# Swing of a tunnel transistor fed from the thermal tail of its source

An n-channel tunnel transistor has a p-type source. Electrons leave the source valence band and enter the channel conduction band wherever the two overlap in energy. When the source is degenerate, its Fermi level lies below its valence edge, and a narrow overlap then reaches electrons in the thermal tail of the Fermi function. This guide derives the subthreshold swing in that regime. At each stop, cover the text below and commit to an answer.

## 1. Conventions and premises

Energies are electron energies and increase upward. The elementary charge $q$ is positive, $k$ is Boltzmann's constant, and $I$ is the magnitude of the drain current. The gate voltage $V_G$ is measured from the source.

- $E_V$ is the valence edge of the source and $E_F$ its Fermi level. The degeneracy is $E_d=E_V-E_F>0$.
- $E_C$ is the conduction edge of the channel. The tunnel window is $\Delta\Phi=E_V-E_C>0$, an energy.
- The gate efficiency is $\eta=\dfrac{1}{q}\dfrac{d\Delta\Phi}{dV_G}>0$. The source levels $E_V$ and $E_F$ stay fixed while the gate moves $E_C$.

The premises are these:

1. The current is elastic tunnelling through one spin-degenerate mode, described by the Landauer formula.
2. The transmission is a constant $T_0$ inside the window and zero outside it. It depends neither on energy nor on $V_G$.
3. The source is in equilibrium at temperature $T$, and the drain supplies no electrons in the window: $f_D=0$.
4. The whole window lies in the Boltzmann tail above $E_F$: $E_d-\Delta\Phi\gg kT$.

The swing is the gate voltage per decade of current, taken locally:

$$S=\frac{dV_G}{d\log_{10}I}=\ln(10)\,\frac{I}{dI/dV_G}.$$

The second form follows from $d\log_{10}I=dI/(I\ln 10)$.

## 2. Which electrons can tunnel?

**Stop and predict.** The window opens at $E_V$ and grows downward as $V_G$ rises. Are the states just below $E_V$ mostly filled or mostly empty of electrons?

They are mostly empty. They lie above the Fermi level by nearly $E_d$, which premise 4 makes much larger than $kT$. To follow the occupation through the window, measure the depth below the valence edge,

$$u=E_V-E,\qquad 0<u<\Delta\Phi.$$

Since $E_F=E_V-E_d$, the distance from the Fermi level is $E-E_F=E_d-u$. The electron occupation is therefore

$$f(u)=\frac{1}{1+e^{(E_d-u)/kT}}.$$

It increases with $u$: the deeper states are closer to $E_F$ and hold more electrons.

**Stop and predict.** What does $f$ become when the exponential in the denominator is much larger than 1?

The 1 drops out, and

$$f(u)\simeq e^{-(E_d-u)/kT}=e^{-E_d/kT}\,e^{u/kT}.$$

The smallest value of $E_d-u$ occurs at the bottom of the window, where it equals $E_d-\Delta\Phi$. This is why premise 4 restricts $E_d-\Delta\Phi$; a large $E_d$ with an equally large window would not suffice.

## 3. Add up the current

With $f_D=0$ and constant transmission, the Landauer formula gives

$$I=\frac{2q}{h}\int_{E_C}^{E_V}T_0\,f\,dE=\frac{2qT_0}{h}\int_0^{\Delta\Phi}f(u)\,du.$$

The factor 2 counts spin. The change from $E$ to $u$ reverses both the differential and the limits, so the sign stays positive.

**Stop and predict.** Will the tail integral be a pure exponential in $\Delta\Phi$? Check your answer at $\Delta\Phi=0$.

A pure exponential would leave a current at zero window. The integral has a finite upper energy limit, the valence edge, and that limit contributes a subtraction:

$$\int_0^{\Delta\Phi}e^{-E_d/kT}e^{u/kT}\,du=kT\,e^{-E_d/kT}\left(e^{\Delta\Phi/kT}-1\right).$$

Hence

$$I=\frac{2qT_0}{h}\,kT\,e^{-E_d/kT}\left(e^{\Delta\Phi/kT}-1\right).$$

The current vanishes when the window closes, as premise 2 requires.

## 4. Move the gate

**Stop and predict.** A small increase of $V_G$ deepens the window. Which electrons account for the added current?

The added current comes from the newly exposed slice at $u=\Delta\Phi$. The occupation at every other depth is unchanged, because the source levels are fixed. By the fundamental theorem of calculus,

$$\frac{dI}{d\Delta\Phi}=\frac{2qT_0}{h}f(\Delta\Phi)=\frac{2qT_0}{h}\,e^{-E_d/kT}\,e^{\Delta\Phi/kT}.$$

Dividing the current by this derivative cancels $2qT_0/h$ and $e^{-E_d/kT}$:

$$\frac{I}{dI/d\Delta\Phi}=kT\,\frac{e^{\Delta\Phi/kT}-1}{e^{\Delta\Phi/kT}}=kT\left(1-e^{-\Delta\Phi/kT}\right).$$

The chain rule supplies the gate: $dI/dV_G=q\eta\,dI/d\Delta\Phi$. Inserting both relations into the definition of $S$ gives

$$\boxed{S=\frac{\ln(10)}{\eta}\,\frac{kT}{q}\left[1-e^{-\Delta\Phi/kT}\right]}$$

**Stop and predict.** Raise $E_d$ by $kT\ln 10$ at fixed $\Delta\Phi$, $T_0$ and $\eta$. What happens to $I$ and to $S$?

The current falls tenfold, because $e^{-E_d/kT}$ does. The swing stays the same, because that factor has cancelled. Degeneracy sets the current level and decides whether premise 4 holds, but it does not appear in the tail swing.

## 5. Read the two ends of the formula

Write $x=\Delta\Phi/kT$. The bracket is $1-e^{-x}$.

**Narrow window.** As $x\to0$, the bracket approaches $x$, so

$$S\to\frac{\ln(10)}{\eta}\,\frac{\Delta\Phi}{q}.$$

The swing tends to zero with the window. The sharp valence edge causes this: it removes the electrons above $E_V$ that an unbounded thermal tail would contain.

**Wide window inside the tail.** When $\Delta\Phi\gg kT$ and premise 4 still holds, the bracket approaches 1 and

$$S\to\frac{\ln(10)}{\eta}\,\frac{kT}{q}.$$

The missing part of the tail above $E_V$ is then a small fraction of the current, and the current grows exponentially with $\Delta\Phi$.

**Stop and predict.** Suppose every state in the window were filled, $f=1$. At the same $\Delta\Phi$, would the swing be smaller or larger than in the tail?

For $f=1$ the current is proportional to $\Delta\Phi$, so $I/(dI/d\Delta\Phi)=\Delta\Phi$ and the swing is $\ln(10)\,\Delta\Phi/(q\eta)$. For $x>0$ the inequality $1-e^{-x}<x$ holds, so the tail gives the smaller swing. It also gives the smaller current, since $f<1$. The low swing is a ratio: the newly opened slice is better filled than the average slice already open.

**When is the swing below $\ln(10)\,kT/q$?** The boxed result requires $1-e^{-\Delta\Phi/kT}<\eta$. For $0<\eta<1$ this means

$$\Delta\Phi<\Delta\Phi_c=kT\ln\frac{1}{1-\eta}.$$

For $\eta=1$ the condition holds for every finite window that satisfies the premises.

## 6. Bound the error of the Boltzmann step

The same calculation can be done with the full Fermi function. Define

$$a=e^{-E_d/kT},\qquad b=e^{-(E_d-\Delta\Phi)/kT},\qquad 0<a<b.$$

Substitute $t=e^{-(E_d-u)/kT}$. Then $du=kT\,dt/t$ and $f=t/(1+t)$, which gives

$$\int_0^{\Delta\Phi}f\,du=kT\int_a^b\frac{dt}{1+t}=kT\ln\frac{1+b}{1+a}.$$

At the bottom of the window $f=b/(1+b)$. The swing with the full Fermi function is therefore

$$S_F=\frac{\ln(10)}{\eta}\,\frac{kT}{q}\,\frac{1+b}{b}\,\ln\frac{1+b}{1+a}.$$

In the same notation $e^{-\Delta\Phi/kT}=a/b$, so the boxed result contains the factor $(b-a)/b$. The ratio of the two swings is

$$\frac{S_F}{S}=\frac{1+b}{b-a}\int_a^b\frac{dt}{1+t}.$$

**Stop and predict.** Is this ratio above or below 1?

Inside the interval, $1/(1+t)$ lies between $1/(1+b)$ and $1/(1+a)$. Multiplying these bounds by the interval length $b-a$ and by the prefactor gives

$$1<\frac{S_F}{S}<\frac{1+b}{1+a}<1+b.$$

The Boltzmann result is slightly too low, and its shortfall relative to $S$ is less than $b$. Premise 4 says precisely that $b\ll1$.

## 7. A silicon–germanium source in the cold

Consider a model silicon–germanium source with a degeneracy of 0.10 eV at 77 K. Take a window of 10 meV, an assumed gate efficiency of 0.9, and an assumed transmission of 0.01. The swing formula contains neither a band gap nor an effective mass, so no further property of the alloy is required. The numbers below belong to this model.

**Check the premise first.** The thermal energy is $kT=$ 6.64 meV. The Fermi level lies 15.1 $kT$ below the valence edge, and the bottom of the window is still 13.6 $kT$ above the Fermi level. The error bound is $b=$ 1.3 × 10⁻⁶, so the Boltzmann step is justified here.

**Stop and predict.** The window is 1.51 $kT$ wide. Will the bracket be close to 1, or will the valence edge still matter?

The bracket is

$$1-e^{-\Delta\Phi/kT}=$$

0.778. The valence edge still matters. The pieces combine as follows:

| Quantity | Value |
|---|---|
| $\ln(10)\,kT/q$ | 15.3 mV per decade |
| $\ln(10)\,kT/(q\eta)$, wide-window limit in the tail | 17.0 mV per decade |
| $S$ from the boxed result | **13.2 mV per decade** |
| $\ln(10)\,\Delta\Phi/(q\eta)$, fully occupied window | 25.6 mV per decade |

The swing is below $\ln(10)\,kT/q$ even though the gate efficiency is below 1. This agrees with Section 5, because the window is narrower than $\Delta\Phi_c=$ 15.3 meV.

Compared with $\ln(10)\,kT/q$, the tail swing is smaller for windows narrower than $\Delta\Phi_c$ and larger for wider ones. The boxed result is plotted here against the window $\Delta\Phi$, with the temperature held at 77 K and the gate efficiency at 0.9. The curve starts from zero and levels off at the wide-window limit $\ln(10)\,kT/(q\eta)$.

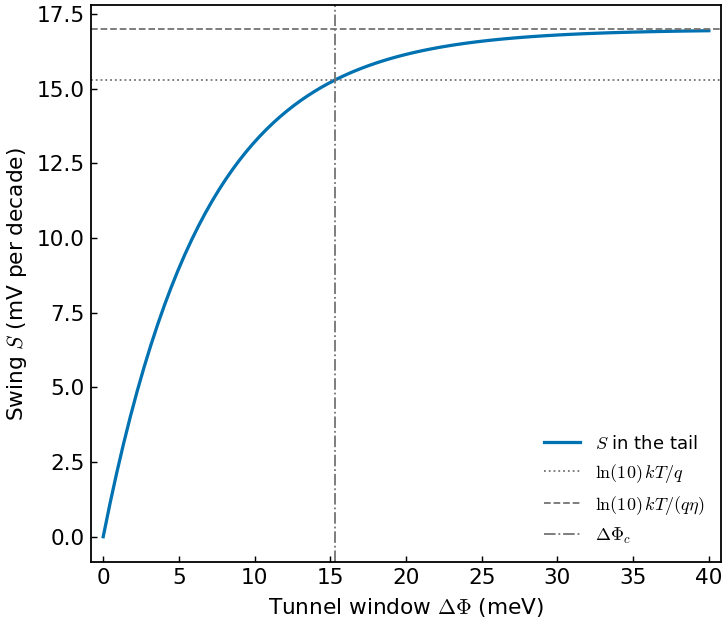

**What does the tail cost in current?** The current formula gives $I=$ 5.15 × 10⁻¹⁵ A for the single mode. The mean occupation of the window,

$$\bar f=\frac{kT}{\Delta\Phi}\,e^{-E_d/kT}\left(e^{\Delta\Phi/kT}-1\right),$$

is 6.64 × 10⁻⁷. A fully occupied window with the same transmission would carry $1/\bar f$ times as much current.

**Stop and predict.** Starting from this window, does a full tenfold rise in current need exactly $S$ in gate voltage, less, or more?

It needs more. The bracket increases with $\Delta\Phi$, so the local swing grows along the way. Let $\Delta\Phi'$ be the window at ten times the current. With $T_0$ and $\eta$ held constant, the current formula requires

$$e^{\Delta\Phi'/kT}-1=10\left(e^{\Delta\Phi/kT}-1\right),$$

and therefore

$$\Delta\Phi'=kT\ln\left[1+10\left(e^{\Delta\Phi/kT}-1\right)\right],\qquad \Delta V_G=\frac{\Delta\Phi'-\Delta\Phi}{q\eta}.$$

The new window is 23.8 meV, and the required gate step is 15.3 mV. At the new window $b$ has risen to 1.0 × 10⁻⁵, so the final point also lies in the Boltzmann tail. The boxed value of 13.2 mV per decade is the slope at the starting point; the gate step is the average over the following decade.